\section*{Virial theorem for Dirac--Coulomb and Dirac--Fock states}

The energy of a stationary state does not change to first order when all electron coordinates are stretched by a common factor. We prove this for relativistic electrons and turn it into the virial theorem. The theorem then expresses the total energy through the small components of the orbitals and one term from the interior of the nucleus.

\subsection*{Premises and conventions}

We use SI units. The electron mass is $m$, and $k=e^2/(4\pi\varepsilon_0)=\alpha_{\rm f}\hbar c$, where $\alpha_{\rm f}$ is the fine-structure constant. A spherical nucleus of charge $Ze$ is fixed at the origin and gives an electron the potential energy $V_{\rm n}(r)$, which is $-Zk/r$ for a point nucleus. The Hamiltonian of $N$ electrons is $H=\hat T+\hat M+\hat V+\hat G$, with
\begin{equation}
\hat T=\sum_i c\,\boldsymbol{\alpha}_i\cdot\mathbf{p}_i,\quad
\hat M=mc^2\sum_i\beta_i,\quad
\hat V=\sum_i V_{\rm n}(r_i),\quad
\hat G=\sum_{i<j}g_{ij}.
\end{equation}
Here $\mathbf{p}=-i\hbar\nabla$. The Dirac matrices act on four-component spinors and are written in $2\times2$ blocks with the Pauli matrices $\boldsymbol{\sigma}$:
\begin{equation}
\boldsymbol{\alpha}=\begin{pmatrix}0&\boldsymbol{\sigma}\\ \boldsymbol{\sigma}&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
With $r_{ij}=|\mathbf{r}_i-\mathbf{r}_j|$ and $\mathbf{n}_{ij}=(\mathbf{r}_i-\mathbf{r}_j)/r_{ij}$, the interaction between two electrons is
\begin{equation}\label{eq:g}
g_{ij}=\frac{k}{r_{ij}}-\chi\,\frac{k}{2r_{ij}}\Big[\boldsymbol{\alpha}_i\cdot\boldsymbol{\alpha}_j+(\boldsymbol{\alpha}_i\cdot\mathbf{n}_{ij})(\boldsymbol{\alpha}_j\cdot\mathbf{n}_{ij})\Big].
\end{equation}
The choice $\chi=0$ defines the Dirac--Coulomb Hamiltonian, and $\chi=1$ adds the static (frequency-independent) Breit interaction. Symbols without hats denote expectation values in a normalised, antisymmetric state $\Psi$. The total energy, rest mass included, is
\begin{equation}\label{eq:E}
E=T+M+V+G.
\end{equation}

A one-electron orbital in subshell $a$ has the form
\begin{equation}\label{eq:orb}
\phi_{a\mu}=\frac1r\begin{pmatrix}P_a(r)\,\Omega_{\kappa\mu}\\ iQ_a(r)\,\Omega_{-\kappa\mu}\end{pmatrix},\qquad
\int_0^\infty(P_a^2+Q_a^2)\,dr=1.
\end{equation}
The real functions $P_a$ and $Q_a$ are called the large and small components. The $\Omega_{\kappa\mu}$ are orthonormal spin-angular functions with magnetic quantum number $\mu$ and the phase convention $(\boldsymbol{\sigma}\cdot\mathbf{r}/r)\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. For orbital angular momentum $l$, the label is $\kappa=-(l+1)$ if $j=l+1/2$ and $\kappa=l$ if $j=l-1/2$.

We take as given a state of one of two kinds.
\begin{enumerate}
\item[(A)] An eigenstate: $\Psi$ is a normalisable solution of $H\Psi=E\Psi$.
\item[(B)] A Dirac--Fock state: $\Psi$ is a Slater determinant of orthonormal orbitals (\ref{eq:orb}), or a fixed combination of such determinants with the same subshell occupations $w_a$. The expectation value of the whole of $H$ is stationary under all variations of the $P_a$ and $Q_a$ that preserve orthonormality.
\end{enumerate}
In both cases we assume that $T$, $M$, $V$ and $G$ are finite. We also assume that the scaled state defined next can be differentiated with respect to the scale factor inside expectation values, and that $H$ is Hermitian between $\Psi$ and this derivative.

\subsection*{Step 1: scale the coordinates}

For $s>0$ define
\begin{equation}
\Psi_s(\mathbf{r}_1,\dots,\mathbf{r}_N)=s^{3N/2}\,\Psi(s\mathbf{r}_1,\dots,s\mathbf{r}_N).
\end{equation}
A factor $s>1$ compresses the electron cloud, while the nucleus keeps its size. In each expectation value substitute $\mathbf{r}_i'=s\mathbf{r}_i$. The volume element supplies $s^{-3N}$, which cancels the squared prefactor, so $\Psi_s$ is normalised. The four terms of the energy behave as follows.
\begin{itemize}
\item $\hat T$ contains one derivative, and $\nabla_i=s\nabla_i'$. Hence $T$ becomes $sT$.
\item $\hat M$ contains no coordinate. Hence $M$ is unchanged.
\item In Eq.~(\ref{eq:g}), $1/r_{ij}=s/r_{ij}'$, while the unit vector and the matrices are unchanged. Hence $G$ becomes $sG$ for either value of $\chi$.
\item The nuclear potential is evaluated at $r_i=r_i'/s$.
\end{itemize}
The energy of the scaled state is therefore
\begin{equation}\label{eq:Es}
E(s)=s\,(T+G)+M+\Big\langle\sum_i V_{\rm n}(r_i/s)\Big\rangle,
\end{equation}
with the brackets taken in the unscaled state. From here on a prime denotes the derivative of a function with respect to its argument. The chain rule gives $dV_{\rm n}(r/s)/ds=-(r/s^2)V_{\rm n}'(r/s)$, so
\begin{equation}\label{eq:slope}
\frac{dE}{ds}\bigg|_{s=1}=T+G-\Big\langle\sum_i r_iV_{\rm n}'(r_i)\Big\rangle.
\end{equation}

\subsection*{Step 2: show that the slope vanishes}

For an eigenstate, write $\dot\Psi$ for $\partial\Psi_s/\partial s$ at $s=1$. Hermiticity and the eigenvalue equation give
\begin{equation}
\frac{dE}{ds}\bigg|_{s=1}=2\,\mathrm{Re}\,\langle\dot\Psi|H|\Psi\rangle
=2E\,\mathrm{Re}\,\langle\dot\Psi|\Psi\rangle
=E\,\frac{d}{ds}\langle\Psi_s|\Psi_s\rangle\bigg|_{s=1}=0,
\end{equation}
because the norm does not depend on $s$.

For a Dirac--Fock state, every term of a determinant is a product of $N$ orbitals. Scaling $\Psi$ therefore amounts to scaling each orbital:
\begin{equation}
P_a(r)\to s^{1/2}P_a(sr),\qquad Q_a(r)\to s^{1/2}Q_a(sr).
\end{equation}
The substitution of Step 1 shows that all overlap integrals keep their values. Scaling is thus one of the variations admitted in (B), and the slope vanishes by the definition of the state. Direct and exchange integrals are both contained in $G$ and scale alike. Neither argument requires the energy to be a minimum.

\subsection*{Step 3: the virial theorem}

Setting Eq.~(\ref{eq:slope}) to zero gives
\begin{equation}\label{eq:virial}
T=\Big\langle\sum_i r_iV_{\rm n}'(r_i)\Big\rangle-G
=\Big\langle\sum_i\mathbf{r}_i\cdot\nabla_i(\hat V+\hat G)\Big\rangle,
\end{equation}
where the gradient acts on the potentials alone. The second form follows from Euler's theorem for a homogeneous function of degree $-1$, which reads $(\mathbf{r}_i\cdot\nabla_i+\mathbf{r}_j\cdot\nabla_j)g_{ij}=-g_{ij}$. Equation~(\ref{eq:virial}) is the relativistic virial theorem.

Insert it into Eq.~(\ref{eq:E}). The electron--electron term cancels and leaves
\begin{equation}\label{eq:main}
E=mc^2\Big\langle\sum_i\beta_i\Big\rangle+W,\qquad
W=\Big\langle\sum_i\big[V_{\rm n}(r_i)+r_iV_{\rm n}'(r_i)\big]\Big\rangle.
\end{equation}
For a point nucleus $rV_{\rm n}'=Zk/r=-V_{\rm n}$. Then $W=0$ and
\begin{equation}\label{eq:point}
T=-(V+G),\qquad E=mc^2\Big\langle\sum_i\beta_i\Big\rangle.
\end{equation}
The kinetic term cancels the whole potential energy. The interactions determine $E$ through their effect on the state in which $\beta$ is averaged.

\subsection*{Step 4: the energy from the small components}

The matrix $\beta$ counts the upper components with a plus sign and the lower ones with a minus sign. With the normalisation in Eq.~(\ref{eq:orb}),
\begin{equation}
\langle\phi_{a\mu}|\beta|\phi_{a\mu}\rangle=\int_0^\infty(P_a^2-Q_a^2)\,dr=1-2\int_0^\infty Q_a^2\,dr.
\end{equation}
In a determinant of orthonormal orbitals, the expectation value of a one-electron operator is the sum over the occupied orbitals. A cross term between two determinants vanishes if they differ in more than one orbital. If they differ in one, equal subshell occupations force the two orbitals to be different $\mu$ states of one subshell, and $\beta$ has no matrix element between these. Since $\sum_a w_a=N$, Eq.~(\ref{eq:main}) becomes
\begin{equation}\label{eq:small}
E-Nmc^2=-2mc^2\sum_a w_a\int_0^\infty Q_a^2\,dr+W.
\end{equation}
This holds for states (B) and for one-electron eigenstates of the form (\ref{eq:orb}). For a general eigenstate, the weighted sum of integrals is replaced by $\langle\sum_i(1-\beta_i)/2\rangle$. With a point nucleus, the total binding energy $Nmc^2-E$ is $2mc^2$ times the total weight of the small components.

To find the nonrelativistic limit, take one electron and a point nucleus. Inserting Eq.~(\ref{eq:orb}) into the Dirac equation gives
\begin{equation}\label{eq:radial}
\begin{aligned}
\hbar c\,(-Q'+\kappa Q/r)+(V_{\rm n}+mc^2)P&=EP,\\
\hbar c\,(P'+\kappa P/r)+(V_{\rm n}-mc^2)Q&=EQ.
\end{aligned}
\end{equation}
Let $c\to\infty$ at fixed $k$ with $E-mc^2$ finite, and assume that the limit may be taken under the integral. The second line gives $cQ\to\hbar(P'+\kappa P/r)/(2m)$, so
\begin{equation}
2mc^2\!\int_0^\infty\! Q^2dr\to\frac{\hbar^2}{2m}\int_0^\infty\!\Big(P'+\frac{\kappa P}{r}\Big)^2dr
=\frac{\hbar^2}{2m}\int_0^\infty\!\Big[P'^2+\frac{l(l+1)}{r^2}P^2\Big]dr.
\end{equation}
The last step integrates the cross term by parts, with $P^2/r\to0$ at both ends, and uses $\kappa(\kappa+1)=l(l+1)$. The result is the Schr\"odinger kinetic energy. In this limit Eq.~(\ref{eq:small}) says that the binding energy equals the kinetic energy.

\subsection*{Step 5: the term from a finite nucleus}

Let $f(u)\,du$ be the fraction of the nuclear charge between radii $u$ and $u+du$, with $f\ge0$. By Gauss's law, shells inside $r$ act as point charges and shells outside $r$ contribute constants:
\begin{equation}
V_{\rm n}(r)=-Zk\Big[\frac1r\int_0^r f(u)\,du+\int_r^\infty\frac{f(u)}{u}\,du\Big].
\end{equation}
Multiply by $r$ and differentiate. The two terms from the integration limits cancel, leaving
\begin{equation}
V_{\rm n}+rV_{\rm n}'=\frac{d(rV_{\rm n})}{dr}=-Zk\int_r^\infty\frac{f(u)}{u}\,du.
\end{equation}
This is zero outside the nucleus and nowhere positive, so $W\le0$. A uniformly charged sphere of radius $R$ has $f=3u^2/R^3$ for $u<R$. Inside it,
\begin{equation}\label{eq:sphere}
V_{\rm n}=-\frac{Zk}{2R}\Big(3-\frac{r^2}{R^2}\Big),\qquad
V_{\rm n}+rV_{\rm n}'=-\frac{3Zk}{2R}\Big(1-\frac{r^2}{R^2}\Big).
\end{equation}

If the size $R$ of a nucleus changes at fixed shape and charge, $V_{\rm n}$ is $1/R$ times a function of $r/R$. Differentiation gives $R\,\partial V_{\rm n}/\partial R=-(V_{\rm n}+rV_{\rm n}')$. Suppose that the state depends differentiably on $R$. Its first-order change leaves the energy unchanged in both (A) and (B), so the Hellmann--Feynman theorem applies:
\begin{equation}\label{eq:HF}
R\,\frac{dE}{dR}=\Big\langle\sum_i R\,\frac{\partial V_{\rm n}(r_i)}{\partial R}\Big\rangle=-W.
\end{equation}
Thus $-W$ is the rise of the energy per unit increase of $\ln R$.

\subsection*{A test for computed states}

Equations~(\ref{eq:E}) and (\ref{eq:slope}) do not require stationarity. For any normalised trial state with the assumed regularity they give $E-M-W=dE/ds$ at $s=1$. A nonzero value of $E-M-W$ therefore proves that the output of a numerical solver is not a stationary state.

A zero value does not prove the converse. For a point nucleus, Eqs.~(\ref{eq:Es}) and (\ref{eq:point}) give $E(s)=M+s(T+V+G)=M$ for every $s$. A stretched copy of a solution has the same energy and passes the test, although its radial extent has been changed.

\subsection*{Numerical illustration: the $1s$ state of Pb$^{81+}$}

Here $N=1$, $G=0$, $\kappa=-1$ and $Z=82$. Define
\begin{equation}
\zeta=Z\alpha_{\rm f}=0.59838,\qquad \gamma=\sqrt{1-\zeta^2}=0.80121.
\end{equation}
We measure energies in units of $mc^2=510.999$ keV, writing $\epsilon=E/mc^2$ and $v=V_{\rm n}/mc^2$. The radial variable is $x=mcr/\hbar$, and the orbitals are normalised in $x$. Equations~(\ref{eq:radial}) become
\begin{equation}\label{eq:scaled}
\frac{dP}{dx}=\frac Px+(\epsilon+1-v)Q,\qquad
\frac{dQ}{dx}=-\frac Qx-(\epsilon-1-v)P.
\end{equation}

\paragraph{Point nucleus.} For $v=-\zeta/x$, substitution confirms the solution
\begin{equation}
P=Cx^\gamma e^{-\zeta x},\qquad Q=-\frac{\zeta}{1+\gamma}P,\qquad \epsilon=\gamma,\qquad
C^2=\frac{1+\gamma}{2}\,\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)}.
\end{equation}
Since $Q^2/P^2=(1-\gamma)/(1+\gamma)$, the small component has the weight $(1-\gamma)/2$. Hence $\langle\beta\rangle=\gamma=\epsilon$, as Eq.~(\ref{eq:point}) requires.

The density is proportional to $x^{2\gamma}e^{-2\zeta x}$, which gives $\langle1/x\rangle=\zeta/\gamma$ and $V=-mc^2\zeta^2/\gamma$. The kinetic term follows from Eq.~(\ref{eq:radial}):
\begin{equation}
\frac{T}{mc^2}=\int_0^\infty\Big(QP'-PQ'-\frac{2PQ}{x}\Big)dx=\zeta\Big\langle\frac1x\Big\rangle=\frac{\zeta^2}{\gamma}.
\end{equation}
The derivative terms cancel because $Q$ is proportional to $P$, and $-2PQ=\zeta(P^2+Q^2)$. Thus $T=-V=228.37$ keV.

\paragraph{Finite nucleus.} We model the nucleus as a uniformly charged sphere with an assumed radius $R=7$ fm, so that $X=mcR/\hbar=0.0181$. The finite-size results below belong to this model.

Inside the sphere put $t=x/X$, $P=\sum_{n\ge0}p_nt^{2n+1}$ and $Q=\sum_{n\ge0}q_nt^{2n+2}$. Equating powers of $t$ in Eq.~(\ref{eq:scaled}), with the potential (\ref{eq:sphere}), gives
\begin{equation}
2n\,p_n=A_+q_{n-1}-\frac\zeta2\,q_{n-2},\qquad
(2n+3)\,q_n=-A_-p_n+\frac\zeta2\,p_{n-1}.
\end{equation}
Here $A_\pm=X(\epsilon\pm1)+3\zeta/2$, coefficients with negative index are zero, and $p_0$ is fixed by normalisation.

Outside, put $\lambda=\sqrt{1-\epsilon^2}$, $\rho=2\lambda x$, $\xi=\gamma-\zeta\epsilon/\lambda$ and
\begin{equation}
\begin{aligned}
P&=K\sqrt{1+\epsilon}\;\rho^\gamma e^{-\rho/2}(F_1+F_2),\\
Q&=-K\sqrt{1-\epsilon}\;\rho^\gamma e^{-\rho/2}(F_1-F_2).
\end{aligned}
\end{equation}
Equations~(\ref{eq:scaled}) turn into
\begin{equation}
\rho F_1'+\xi F_1=\Big(\frac\zeta\lambda+1\Big)F_2,\qquad
\rho F_2'+(2\gamma-\xi-\rho)F_2=-\Big(\frac\zeta\lambda-1\Big)F_1.
\end{equation}
By the recurrence relations of Tricomi's confluent hypergeometric function $U$, the solution for which $P$ and $Q$ decay at large $\rho$ is
\begin{equation}
F_1=U(\xi,2\gamma+1,\rho),\qquad F_2=\Big(\frac\zeta\lambda-1\Big)U(\xi+1,2\gamma+1,\rho).
\end{equation}
Continuity of $Q/P$ at $x=X$ fixes $\epsilon$, for which we take the root next to $\gamma$. Continuity of $P$ fixes $K$. We sum the series through $n=7$ and carry the outer integrals to $\rho=36$. Equation~(\ref{eq:sphere}) gives the nuclear term of the normalised orbital:
\begin{equation}
\frac{W}{mc^2}=-\frac{3\zeta}{2}\int_0^1(1-t^2)(P^2+Q^2)\,dt.
\end{equation}
The energy comes from the matching condition and the other entries of the table come from integrals over the orbital, so none of them presupposes the theorem.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Point nucleus & Uniform sphere\\
\hline
$\int Q^2\,dx$ & $0.099395$ & $0.099229$\\
$-2mc^2\int Q^2\,dx$ (keV) & $-101.5813$ & $-101.4113$\\
$W$ (keV) & $0$ & $-0.1042$\\
$E-mc^2$ (keV) & $-101.5813$ & $-101.5156$\\
\hline
\end{tabular}
\end{center}

In each column the second and third rows add up to the fourth, as Eq.~(\ref{eq:small}) states. For the sphere, the eigenvalue and the small-component weight give $E-mc^2\langle\beta\rangle=-104.21$ eV, and the integral over the nuclear interior gives $W=-104.21$ eV. By Eq.~(\ref{eq:HF}), the level rises with the radius at the rate $dE/dR=14.9$ eV/fm.

The sphere raises the level by $65.8$ eV above the point-nucleus value. Applying the point-nucleus formula $E=mc^2\langle\beta\rangle$ to the finite-nucleus orbital would overestimate the energy by $-W$, which is $1.58$ times the finite-size shift itself.

How does the energy change when the $1s$ orbital is stretched or compressed? The figure shows $E(s)$ from Eq.~(\ref{eq:Es}), measured from the point-nucleus level $\gamma mc^2$, for $Z=82$ with a point nucleus and with the sphere of fixed radius $R=7$ fm. The point-nucleus energy is the same for every $s$, whereas the curve for the sphere is stationary only at $s=1$, where it lies at $65.8$ eV, and rises by $-W$ to $mc^2\langle\beta\rangle$ as $s\to0$.

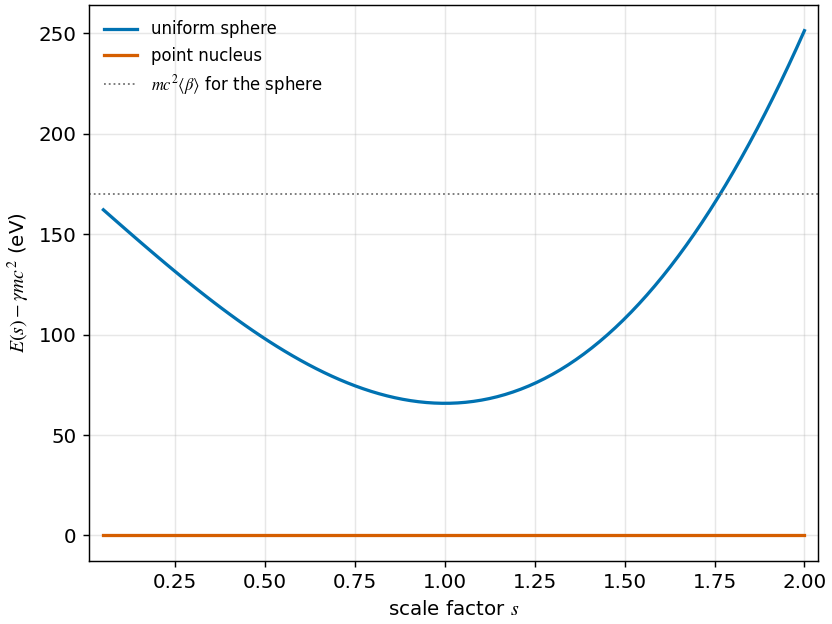

